Harned's rule and its thermodynamic constraints

Harned's rule is the hypothesis that, in a solution of two salts B and C at fixed total molality, the logarithm of each salt's mean activity coefficient varies linearly with the composition. Both activity coefficients are derivatives of one Gibbs energy, so the slopes of the two lines cannot be chosen freely. On this page we derive the conditions on the sum and the difference of the slopes, prove that these conditions suffice for a Gibbs energy to exist, evaluate the slopes in the Guggenheim model, and work through a model of a KCl–CsCl solution.

1. Premises and notation

Premise P1. The solution is a single phase at fixed temperature T and fixed pressure. It contains an amount n_w of water, of molar mass M_w and total mass w = n_w M_w, and amounts n_B and n_C of two fully dissociated 1:1 salts, B = MX and C = NY. The cations M and N are different. The anions X and Y may be different, or they may be one common ion.

The molalities of the salts are m_B = n_B/w and m_C = n_C/w. The total molality m and the fraction y of salt C are defined by

m = m_B + m_C,   m_B = (1 − y)m,   m_C = ym.   (1)

An ion of species i has amount n_i and molality m_i = n_i/w, counted over both salts. Each formula unit supplies two ions of unit charge number, so Σ m_i = 2m, and the ionic strength ½ Σ m_i equals m.

We split the Gibbs energy into reference terms, an ideal term for the ions and a remainder:

G = n_w μ_w* + n_B μ_B° + n_C μ_C° + RT Σ n_i [ln(m_i/m°) − 1] + wRT g.   (2)

Here R is the gas constant, μ_w* is the chemical potential of pure water, μ_B° and μ_C° are the standard chemical potentials of the salts, and m° = 1 mol/kg. The last term is the excess Gibbs energy, and equation (2) is the definition of g, which has the unit of a molality.

Premise P2. G is extensive. Since the other terms of (2) are extensive too, g is unchanged when all amounts are scaled together, and it can be written as g(m_B, m_C). This function has continuous second derivatives for m > 0, including the edges m_B = 0 and m_C = 0. The standard states are chosen so that g and its first derivatives tend to zero as m → 0.

The third premise is Harned's rule itself, which we state once the activity coefficients are defined. Throughout, ∂/∂m_B is taken at fixed m_C and ∂/∂m_C at fixed m_B. A prime denotes the derivative of a function of m with respect to m.

2. Activity and osmotic coefficients from one function

The chemical potential of salt B is μ_B = ∂G/∂n_B at fixed n_w and n_C. Adding dn_B adds that amount of M and the same amount of X. At fixed w, the derivative of n_i [ln(m_i/m°) − 1] with respect to n_i is ln(m_i/m°), and the derivative of wg with respect to n_B is ∂g/∂m_B. Therefore

μ_B = μ_B° + RT ln[m_M m_X/(m°)²] + RT ∂g/∂m_B.

The mean ionic activity coefficient γ_B on the molality scale is defined by

μ_B = μ_B° + RT ln[m_M m_X γ_B²/(m°)²].   (3)

Comparing the two expressions, and repeating the argument for C, gives

2 ln γ_B = ∂g/∂m_B,   2 ln γ_C = ∂g/∂m_C.   (4)

The factor 2 counts the ions in a formula unit. With a common anion, m_X in (3) is the total anion molality m, and (4) is unchanged.

For the water we differentiate (2) with respect to n_w at fixed n_B and n_C. Every molality is inversely proportional to n_w, so its derivative is minus the molality divided by n_w. The ideal term then contributes −RT Σ n_i/n_w = −2RT M_w m. The excess term contributes once through the factor w and once through the arguments of g. Together,

μ_w = μ_w* − 2RT M_w m + RT M_w (g − m_B ∂g/∂m_B − m_C ∂g/∂m_C).

The water activity a_w and the osmotic coefficient φ are defined by

(μ_w − μ_w*)/RT = ln a_w = −2 M_w m φ.   (5)

Comparing again, and replacing the derivatives of g by means of (4), we find

2m(φ − 1) = 2m_B ln γ_B + 2m_C ln γ_C − g.   (6)

Equations (4) and (6) express γ_B, γ_C and φ through the single function g.

3. Two identities that follow from P1 and P2

The first identity is the cross-differentiation relation. The second derivatives of g are continuous, so by Schwarz's theorem the mixed derivatives are equal. With (4) this reads

∂(ln γ_B)/∂m_C = ∂(ln γ_C)/∂m_B.   (7)

The second identity is the Gibbs–Duhem relation. By (4), the differential of g is dg = 2 ln γ_B dm_B + 2 ln γ_C dm_C. When we take the differential of (6), these two terms cancel the terms in dm_B and dm_C that come from the products on the right. Dividing the rest by 2 leaves

d[m(φ − 1)] = m_B d(ln γ_B) + m_C d(ln γ_C).   (8)

This holds for any change of m_B and m_C, and in particular for a change of composition at fixed m.

We mark a property of a single-salt solution by the subscript 0. Thus g_B0(m) = g(m, 0), and γ_B0(m) and φ_B0(m) belong to a solution of B alone at molality m. Likewise g_C0(m) = g(0, m), with γ_C0(m) and φ_C0(m). Setting m_C = 0 in (4), (6) and (8) gives

g_B0′ = 2 ln γ_B0,   g_B0 = 2m(1 − φ_B0 + ln γ_B0),   (9)

[m(φ_B0 − 1)]′ = m (ln γ_B0)′.   (10)

The same relations hold with C in place of B.

4. Harned's rule

Premise P3. For every total molality m in an interval J of positive molalities, and for every composition 0 ≤ y ≤ 1, both salts obey

ln γ_B = ln γ_B0(m) − α_B(m) m_C,   (11a)

ln γ_C = ln γ_C0(m) − α_C(m) m_B.   (11b)

The Harned coefficients α_B and α_C have the unit kg/mol. They may depend on m, but they do not depend on y. The single-salt values in (11) are taken at the total molality m of the mixture. A positive α_B means that γ_B falls when B is replaced by C at fixed m. We use natural logarithms; if the rule is written with decimal logarithms, each coefficient is ours divided by ln 10.

Putting m_C = m in (11a) shows that α_B is the difference of two values of ln γ_B, divided by m. By P2 it is therefore continuously differentiable, and the same holds for α_C. We abbreviate

S = α_B + α_C,   D = α_B − α_C,   L = ln(γ_B0/γ_C0).

5. First constraint: the sum does not depend on m

We insert (11) into the cross-differentiation relation (7). Raising m_C at fixed m_B raises m by the same amount, so every function of m in (11a) has to be differentiated along with the explicit factor m_C. The same applies to m_B in (11b). The two sides of (7) are

∂(ln γ_B)/∂m_C = (ln γ_B0)′ − α_B − m_C α_B′,

∂(ln γ_C)/∂m_B = (ln γ_C0)′ − α_C − m_B α_C′.

We subtract the second line from the first and eliminate m_B = m − m_C. Equation (7) becomes

[L′ − D + m α_C′] − m_C (α_B′ + α_C′) = 0.   (12)

At fixed m, the square bracket and the factor multiplying m_C are fixed numbers, while m_C may take any value from 0 to m. A linear function that vanishes on an interval has zero slope and zero intercept. The slope gives α_B′ + α_C′ = 0 at every m in J, that is,

α_B + α_C = S, a constant on J.   (13)

This is the first constraint. Each coefficient may still vary with m, provided the other varies by the opposite amount.

The intercept gives L′ = D − m α_C′. Since α_C = (S − D)/2 and S is constant, α_C′ = −D′/2, and so

L′ = D + m D′/2.   (14)

We return to (14) after finding D.

6. Second constraint: the difference is fixed by the single salts

We now hold m fixed and vary y. With (1), the rule (11) gives

d(ln γ_B)/dy = −α_B m,   d(ln γ_C)/dy = +α_C m.

The second sign is positive because m_B decreases as y increases. Inserting these derivatives into the Gibbs–Duhem relation (8) and dividing by m, we obtain

dφ/dy = −(1 − y) α_B m + y α_C m = −α_B m + S m y.

At y = 0 the solution contains B alone and φ = φ_B0. Integration from there gives

φ = φ_B0 − α_B m y + ½ S m y².   (15)

At y = 1 the solution contains C alone, so (15) must return φ_C0:

φ_C0 − φ_B0 = −α_B m + ½ (α_B + α_C) m = −½ (α_B − α_C) m.

Solving for the difference gives the second constraint,

α_B − α_C = 2(φ_B0 − φ_C0)/m.   (16)

Its right side contains no property of a mixture. Its derivation used the rule at a single value of m, whereas the derivation of (13) used the rule on an interval, because it differentiated with respect to m.

We can now show that (14) adds nothing new. Subtracting the C version of (10) from (10) gives [m(φ_B0 − φ_C0)]′ = m L′. By (16), m(φ_B0 − φ_C0) = m²D/2, and the derivative of this is mD + m²D′/2. Equating the two expressions and dividing by m reproduces (14).

Half the sum and half the difference of (13) and (16) are the individual coefficients:

α_B = S/2 + (φ_B0 − φ_C0)/m,   α_C = S/2 − (φ_B0 − φ_C0)/m.   (17)

Once the two single-salt solutions are known, one constant S therefore fixes both activity coefficients at every composition and at every total molality in J.

7. Consequences for the mixture

Substituting α_B from (17) into (15) gives

φ = (1 − y) φ_B0 + y φ_C0 − ½ S m y(1 − y).   (18)

At fixed m the osmotic coefficient is a parabola in y. It lies below the straight line between its end points when S is positive, lies above that line when S is negative, and coincides with it when S = 0.

Let φ_mid be the osmotic coefficient at y = 1/2. Equation (18) gives φ_mid = (φ_B0 + φ_C0)/2 − Sm/8, so that S = 4(φ_B0 + φ_C0 − 2φ_mid)/m. Inserting this into (17) yields

α_B = (3φ_B0 + φ_C0 − 4φ_mid)/m,   α_C = (φ_B0 + 3φ_C0 − 4φ_mid)/m.   (19)

Under P3, three osmotic coefficients at the same m, or by (5) three water activities, thus determine both Harned coefficients.

The trace activity coefficient γ_B,tr is the limit of γ_B as m_B → 0 in a solution of C at molality m, and γ_C,tr is defined in the same way. By (11), ln γ_B,tr = ln γ_B0 − α_B m and ln γ_C,tr = ln γ_C0 − α_C m. Subtracting and using (16), we find

ln(γ_B,tr/γ_C,tr) = ln(γ_B0/γ_C0) − 2(φ_B0 − φ_C0).   (20)

The constant S has dropped out, so the ratio of the trace values is fixed by the single-salt solutions.

To find the excess Gibbs energy, we solve (6) for g:

g = 2m(1 − φ) + 2m_B ln γ_B + 2m_C ln γ_C.

We insert (18) for φ and (11) for the activity coefficients. By (9), the single-salt terms combine into (1 − y) g_B0 + y g_C0. The last term of (18) contributes +S m² y(1 − y) = +S m_B m_C. The two Harned terms contribute −2(α_B + α_C) m_B m_C = −2S m_B m_C. The total is

g = (1 − y) g_B0(m) + y g_C0(m) − S m_B m_C.   (21)

Now mix a solution of B containing a mass (1 − y)w of water with a solution of C containing a mass yw of water, both at molality m. The product has total molality m and composition y. Before mixing, the excess Gibbs energy is wRT times the first two terms of (21). Its change on mixing, per unit mass of water, is therefore

ΔG_ex/w = −RT S m_B m_C.   (22)

The sum of the Harned coefficients thus measures the excess Gibbs energy of mixing at constant total molality.

8. The two constraints are sufficient

To prove the converse, take any two single-salt functions g_B0 and g_C0 with continuous second derivatives and any constant S. Define g on J by (21), and define the single-salt coefficients by (9). Since y = m_C/m, we have ∂y/∂m_B = −y/m, and differentiation of (21) gives

∂g/∂m_B = (1 − y) g_B0′ + y g_C0′ + (y/m)(g_B0 − g_C0) − S m_C.

By (9), the first two terms equal 2 ln γ_B0 − 2yL, and the third equals 2yL − 2y(φ_B0 − φ_C0). The terms in L cancel. With (4) and y = m_C/m, what remains is

ln γ_B = ln γ_B0 − [S/2 + (φ_B0 − φ_C0)/m] m_C.

This is (11a) with the coefficient (17). Equation (21) is symmetric under exchange of B and C, so (11b) follows in the same way. Harned's rule for both salts on J is therefore equivalent to the form (21) with constant S. Since every constant S yields such a function g, the identities (7) and (8) leave the value of S undetermined.

The same calculation shows that P3 does not follow from P1 and P2. Replace the constant S in (21) by a smooth function σ(m). The derivative ∂g/∂m_B acquires the extra term −σ′ m_B m_C, and so does ∂g/∂m_C. Equations (4) and (6) now give

ln γ_B = ln γ_B0 − [σ/2 + (φ_B0 − φ_C0)/m] m_C − ½ σ′ m_B m_C,   (23)

φ = (1 − y) φ_B0 + y φ_C0 − ½ (σ + mσ′) m y(1 − y).   (24)

Wherever σ′ is nonzero, ln γ_B is quadratic in y and Harned's rule fails, although (7) and (8) still hold. The osmotic coefficient (24) is nevertheless a parabola in y. A parabolic φ at one total molality therefore does not establish the rule, and P3 remains a premise when (19) is used.

9. The Guggenheim model

We now replace P3 by a model for g and derive the rule from it. The model assumes an electrostatic term that depends on the ionic strength m, plus a sum over pairs of ionic species:

g = g_el(m) + Σ_i Σ_j λ_ij m_i m_j.   (25)

The coefficients λ_ij = λ_ji are assumed constants, and the double sum runs over all ordered pairs. The Guggenheim model is the case in which λ_ij = 0 whenever i and j have charges of the same sign. We keep those coefficients for the moment, to see which result depends on their vanishing.

For the electrostatic term we take a Debye–Hückel form with an assumed dimensionless constant A:

f(m) = ½ g_el′ = −A x/(1 + x),   x = √(m/m°).   (26)

Since dm = 2m° x dx and x²/(1 + x) = x − 1 + 1/(1 + x), integration from g_el(0) = 0 gives

g_el = −2m° A [x² − 2x + 2 ln(1 + x)].

By (6), this term contributes h = f − g_el/(2m) to φ − 1. With m = m° x², that is

h(m) = −(A/x²) [1 + x − 1/(1 + x) − 2 ln(1 + x)].   (27)

Let the salts share the anion X, so that m_M = m_B, m_N = m_C and m_X = m. The double sum in (25) is then

λ_MM m_B² + λ_NN m_C² + λ_XX m² + 2λ_MN m_B m_C + 2λ_MX m_B m + 2λ_NX m_C m.

We use m_B² = m m_B − m_B m_C, m_C² = m m_C − m_B m_C and m² = m m_B + m m_C, and collect terms. The result is

g = g_el(m) + 2m(β_B m_B + β_C m_C) + 2θ m_B m_C,   (28)

with the three combinations

β_B = λ_MX + (λ_MM + λ_XX)/2,

β_C = λ_NX + (λ_NN + λ_XX)/2,

θ = λ_MN − (λ_MM + λ_NN)/2.

Applying (4) to (28) gives

ln γ_B = f(m) + β_B m + β_B m_B + β_C m_C + θ m_C.

With m_B = m − m_C, and by symmetry for the other salt, this becomes

ln γ_B = f(m) + 2β_B m − (β_B − β_C − θ) m_C,   (29a)

ln γ_C = f(m) + 2β_C m − (β_C − β_B − θ) m_B.   (29b)

These equations have the form (11) at every m. The single-salt values are ln γ_B0 = f + 2β_B m and ln γ_C0 = f + 2β_C m, which also shows our normalisation of β. The Harned coefficients are

α_B = β_B − β_C − θ,   α_C = β_C − β_B − θ.   (30)

Their sum is S = −2θ, a constant, as (13) requires.

To check (16) we need the osmotic coefficient. The part of (28) that follows g_el is homogeneous of degree 2 in m_B and m_C. By Euler's theorem it contributes twice itself minus itself to the right side of (6). Dividing by 2m gives

φ = 1 + h(m) + β_B m_B + β_C m_C + θ m_B m_C/m.   (31)

Hence φ_B0 = 1 + h + β_B m and φ_C0 = 1 + h + β_C m. The electrostatic term cancels in their difference, and 2(φ_B0 − φ_C0)/m = 2(β_B − β_C). This equals α_B − α_C from (30), as (16) requires.

In the Guggenheim model the like-sign coefficients vanish, so β_B = λ_MX, β_C = λ_NX and θ = 0. With a common ion we therefore obtain

α_B = −α_C = β_B − β_C.   (32)

Then S = 0, the osmotic coefficient (18) is linear in y, and the excess Gibbs energy of mixing (22) is zero. The form of f played no part in (30) or (32), because f is constant along a line of fixed m.

Putting m_C = m in (29a) and m_B = m in (29b) gives equal trace values for the two salts:

ln γ_B,tr = ln γ_C,tr = f(m) + (β_B + β_C + θ) m.   (33)

For θ = 0 this common value is the geometric mean of γ_B0 and γ_C0.

The common ion is needed for (32). In the Guggenheim model with four different ions, set β_B = λ_MX and β_C = λ_NY. The double sum in (25) is then 2β_B m_B² + 2β_C m_C² + 2(λ_MY + λ_NX) m_B m_C. Equation (4) gives ln γ_B = f + 2β_B m_B + (λ_MY + λ_NX) m_C, and eliminating m_B as before leads to

α_B = 2β_B − λ_MY − λ_NX,   α_C = 2β_C − λ_MY − λ_NX.   (34)

The difference is still 2(β_B − β_C) and the sum is still constant, but the sum is nonzero unless λ_MY + λ_NX = β_B + β_C.

10. Numerical illustration: a model of KCl–CsCl at 3 mol/kg

Let B stand for KCl and C for CsCl, with chloride as the common ion, at m = 3 mol/kg and T = 298.15 K. A water molecule has the given mass 18.015 amu, so M_w = 0.018015 kg/mol. We describe the solution by (28), with the assumed parameters A = 1.2, β_B = 0.025 kg/mol, β_C = 0.005 kg/mol and θ = −0.004 kg/mol. All the results below belong to this model and are not measured properties of the two salts.

The electrostatic terms (26) and (27) are f = -0.7608 and h = -0.1424. For the single-salt solutions, (29) and (31) give

γ_B0 = 0.5429,   φ_B0 = 0.9326,

γ_C0 = 0.4815,   φ_C0 = 0.8726.

From these two osmotic coefficients, the second constraint (16) gives

α_B − α_C = 0.0400 kg/mol.

For the equimolar mixture, (31) gives φ_mid = 0.8996, which is lower than the mean 0.9026 of the single-salt values. The three-point formulas (19) then yield

α_B = 0.0240 kg/mol,   α_C = -0.0160 kg/mol,

in agreement with (30). Their sum is S = 0.0080 kg/mol, which equals −2θ. The activity coefficients from (11), the osmotic coefficient from (18) and the water activity from (5) are:

y      γ_B      γ_C      φ        a_w
0      0.5429   0.5052   0.9326   0.9041
1/4    0.5332   0.4992   0.9154   0.9058
1/2    0.5237   0.4932   0.8996   0.9073
3/4    0.5144   0.4874   0.8854   0.9087
1      0.5052   0.4815   0.8726   0.9100

The entries for γ_C at y = 0 and for γ_B at y = 1 are the trace values, and they are equal, as (33) requires. Since α_B is positive, γ_B falls as B is replaced by C. Since α_C is negative, γ_C rises as C is replaced by B. By (22), the excess Gibbs energy of mixing at y = 1/2 is −44.6 J per kilogram of water.

Setting θ = 0 with the same A, β_B and β_C gives the Guggenheim model for this mixture. The single-salt values are unchanged, and (32) gives α_B = −α_C = 0.0200 kg/mol. The common trace value becomes 0.5113, φ_mid becomes 0.9026, and the excess Gibbs energy of mixing becomes zero. The difference α_B − α_C remains 0.0400 kg/mol, because (16) fixes it from the single-salt solutions.

Harned's rule (11) makes ln γ_B and ln γ_C straight lines in y, with slopes −α_B m and +α_C m; the figure shows them at m = 3 mol/kg for θ = −0.004 kg/mol and for the Guggenheim model, θ = 0, with the same A, β_B and β_C. The two Guggenheim lines are parallel because S = 0, whereas S = 0.0080 kg/mol turns each line downward about its single-salt end, making that of KCl steeper and that of CsCl flatter. Both trace values fall by the same amount, so they remain equal, as (33) requires.

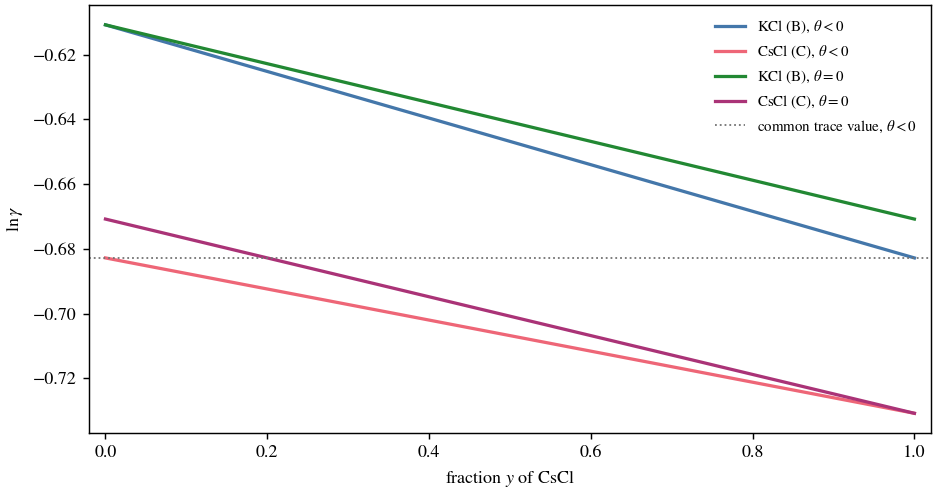

